Lecturer: A clock wire and its return are identical, straight and parallel, with a rectangular section of unknown width w and thickness t, where w ≥ t. They lie side by side along the width direction, at a centre spacing d = 20.0 ± 0.1 µm. Two such pairs of different length ℓ are shorted at the far end and probed at the near end. Their loop inductances and resistances are made for the exercise and rounded as data are:

ℓ₁ = 1 mm: L₁ = 1.21 nH, R₁ = 10.6 Ω
ℓ₂ = 3 mm: L₂ = 3.52 nH, R₂ = 30.5 Ω

The standard uncertainties are σ_L = 0.01 nH and σ_R = 0.1 Ω per reading. All errors are independent, and the lengths are taken as error-free. Find w and t.

Student: The probes and the short contribute to every reading. What am I allowed to assume?

Lecturer: Use SI units, magnetoquasistatic fields and nonmagnetic materials. Take the low-frequency limit, with the current uniform over each section, and w, t ≪ d ≪ ℓ. The probes and the short add an inductance and a resistance that are the same for both lengths. The metal has an assumed resistivity ρ = 2.0 × 10⁻⁸ Ω m with an assumed uncertainty of 2%, so the dimensions we infer belong to this model.

Student: Subtracting the readings removes the probes. But it gives an inductance per length if L is linear in ℓ, and why should it be? Every piece of wire couples to every other piece.

Lecturer: Start with two parallel filaments a distance r apart. Neumann's integral, with z and z′ running from 0 to ℓ, gives their partial mutual inductance:

m(r) = (μ₀/4π) ∫∫ dz dz′/√((z − z′)² + r²)
= (μ₀/2π)[ℓ arsinh(ℓ/r) − √(ℓ² + r²) + r]
= (μ₀/2π)[ℓ ln(2ℓ/r) − ℓ + r − r²/(4ℓ) + …].

The last line is the expansion for r ≪ ℓ. With uniform current, the partial self-inductance L_p is the average of m over pairs of points in one section, written ⟨m⟩₁₁. The partial mutual inductance M is the average ⟨m⟩₁₂ with one point in each section. Define the self and mutual geometric mean distances by ln g = ⟨ln r⟩₁₁ and ln D = ⟨ln r⟩₁₂. The terms that grow with ℓ are then

L_p = (μ₀ℓ/2π)[ln(2ℓ/g) − 1],
M = (μ₀ℓ/2π)[ln(2ℓ/D) − 1].

Student: That makes my point. Both contain ℓ ln ℓ.

Lecturer: With the same coefficient. For currents I and −I the magnetic energy is ½L_p I² + ½L_p I² − MI². Equate this to ½L_loop I², and the ln ℓ terms cancel:

L_loop = 2(L_p − M) = (μ₀ℓ/π) ln(D/g).

For a section small compared with the spacing we put D = d. The term r in the expansion does not depend on ℓ, so it joins the probes and the short in one offset L₀. The model for the readings is

L = L₀ + L′ℓ, with L′ = (μ₀/π) ln(d/g).

Student: You have replaced D by d and dropped r²/(4ℓ). I want both checked. And why two lengths? Varying the spacing would test the logarithm directly.

Lecturer: We will check both once we have dimensions. As for the spacing, suppose even that L₀ stayed fixed while you varied d at one length. Multiplying g by any factor k and adding (μ₀ℓ/π) ln k to L₀ would leave every reading unchanged, so those data could not separate g from L₀. Two lengths do:

L′ = (L₂ − L₁)/(ℓ₂ − ℓ₁) = 1.155 nH/mm,
L₀ = L₁ − L′ℓ₁ = 55 pH,
g = d exp(−πL′/μ₀) = 1.11 µm.

Student: That is one length, and you asked for two.

Lecturer: The resistance supplies the area A = wt. The two wires are in series, so the slope R′ = (R₂ − R₁)/(ℓ₂ − ℓ₁) = 9.95 Ω/mm equals 2ρ/A. Hence A = 4.02 µm².

Now relate g to the aspect ratio a = w/t. Two points chosen uniformly in the rectangle are separated by wu along the width and tv along the thickness, where u and v lie between 0 and 1 with densities 2(1 − u) and 2(1 − v). Since r² = A(au² + v²/a),

ln(g/√A) = φ(a) = 2 ∫₀¹∫₀¹ (1 − u)(1 − v) ln(au² + v²/a) du dv.

Integration gives

φ(a) = ½ ln(a + 1/a) − (a²/12) ln(1 + 1/a²) − ln(1 + a²)/(12a²) + (2a/3) arctan(1/a) + (2/(3a)) arctan a − 25/12.

Student: I can hunt for a root of that, but how do I know there aren't several?

Lecturer: Use the integral. Exchanging u and v shows that φ(a) = φ(1/a), so φ is even in ln a. The second derivative of ln(au² + v²/a) with respect to ln a is 4u²v²/(au² + v²/a)², which is positive, so φ is strictly convex in ln a. It therefore has its minimum at the square, where g/√A = 0.447, and rises without bound on either side. A smaller ratio fits no rectangle. A larger one fits two, with w and t exchanged, and the premise w ≥ t selects one. Our ratio is 0.556, which gives

a = 3.92, w = √(Aa) = 3.97 µm, t = √(A/a) = 1.01 µm.

A single flat minimum, 0.447 at the square, separates two mirror-image branches when g/√A = exp φ(a) is plotted against a on a logarithmic axis. The horizontal line at our ratio, 0.556, cuts each branch once, at a = 0.255 and a = 3.92. These are the same rectangle with w and t exchanged, and only the right-hand one has w ≥ t.

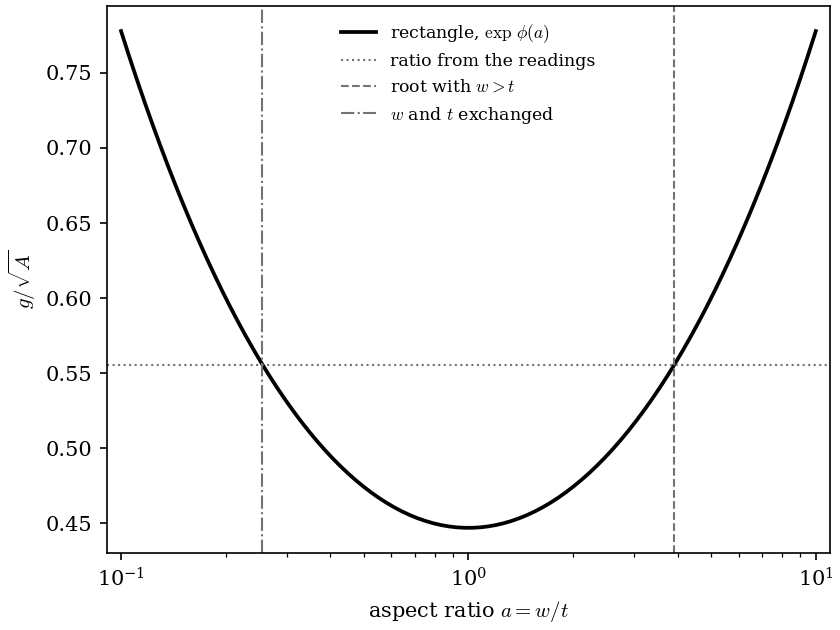

Student: The uncertainty of the slope is σ_L′ = √2 σ_L/(ℓ₂ − ℓ₁), or 0.61% of L′. Can I quote the dimensions to that precision?

Lecturer: No, because g depends exponentially on the slope. To first order in the errors,

δ ln g = δ ln d − (π/μ₀) δL′ = δ ln d − ln(d/g) δ ln L′,
δ ln A = δ ln ρ − δ ln R′.

The relative error of L′ is multiplied by ln(d/g) = 2.89. Adding the spacing error in quadrature gives g a relative uncertainty e_g = 1.8%. The resistance slope has σ_R′ = √2 σ_R/(ℓ₂ − ℓ₁), which together with the resistivity gives A a relative uncertainty e_A = 2.1%. These two share no data, so their errors are independent.

Student: And then the root amplifies them again?

Lecturer: Let s = dφ/d(ln a), which is 0.297 here, and put p = 1/(2s) = 1.68. Differentiating ln g − ½ ln A = φ(a) gives δ ln a = 2p δ ln g − p δ ln A. Because ln w and ln t equal ½(ln A ± ln a),

δ ln w = p δ ln g + ½(1 − p) δ ln A,
δ ln t = −p δ ln g + ½(1 + p) δ ln A.

The relative uncertainties follow:

e_w = √[p²e_g² + ¼(1 − p)²e_A²] = 3.2%,
e_t = √[p²e_g² + ¼(1 + p)²e_A²] = 4.2%.

For a section approaching a square, s tends to zero because φ is smooth and even in ln a, and p diverges. The linear propagation therefore needs the uncertainty of ln a to be small compared with ln a itself. Here they are 0.071 and 1.37.

Student: Something is wrong. Both dimensions are less certain than their product.

Lecturer: Their errors are anticorrelated: an error in g at fixed area widens the wire and thins it by the same fraction. The correlation coefficient is

[−p²e_g² + ¼(1 − p²)e_A²]/(e_w e_t) = −0.87.

Include that covariance in the variance of ln w + ln t and you recover e_A². The same formulas show that the inductance readings supply 88% of the variance of w, so they are the data to improve for a better width.

Student: You still owe me the two checks.

Lecturer: Write the offset between two points, each measured from the centre of its own section, as the complex number ζ = x + iy, with x along the width. Then r = |ζ| within one wire and r = |d + ζ| between the wires. Odd moments of ζ vanish, and our densities give ⟨x²⟩ = w²/6 and ⟨y²⟩ = t²/6. Expanding ln r = Re ln(d + ζ) to second order yields

ln(D/d) = −Re⟨ζ²⟩/(2d²) = −(w² − t²)/(12d²).

Using D instead of d thus lowers the inferred g by 0.31%. That lowers w and raises t by 0.52%, less than a fifth of either uncertainty.

For the dropped term, ⟨r²⟩₁₂ − ⟨r²⟩₁₁ = d², so it adds μ₀d²/(4πℓ) to L_loop. It changes the slope between our two lengths by −μ₀d²/(4πℓ₁ℓ₂). Allowing for it lowers g by the fraction d²/(4ℓ₁ℓ₂) = 3.3 × 10⁻⁵, which is smaller still.

Student: Then, within the model, the clock wire is 3.97 ± 0.13 µm wide and 1.01 ± 0.04 µm thick, with the two errors correlated at −0.87.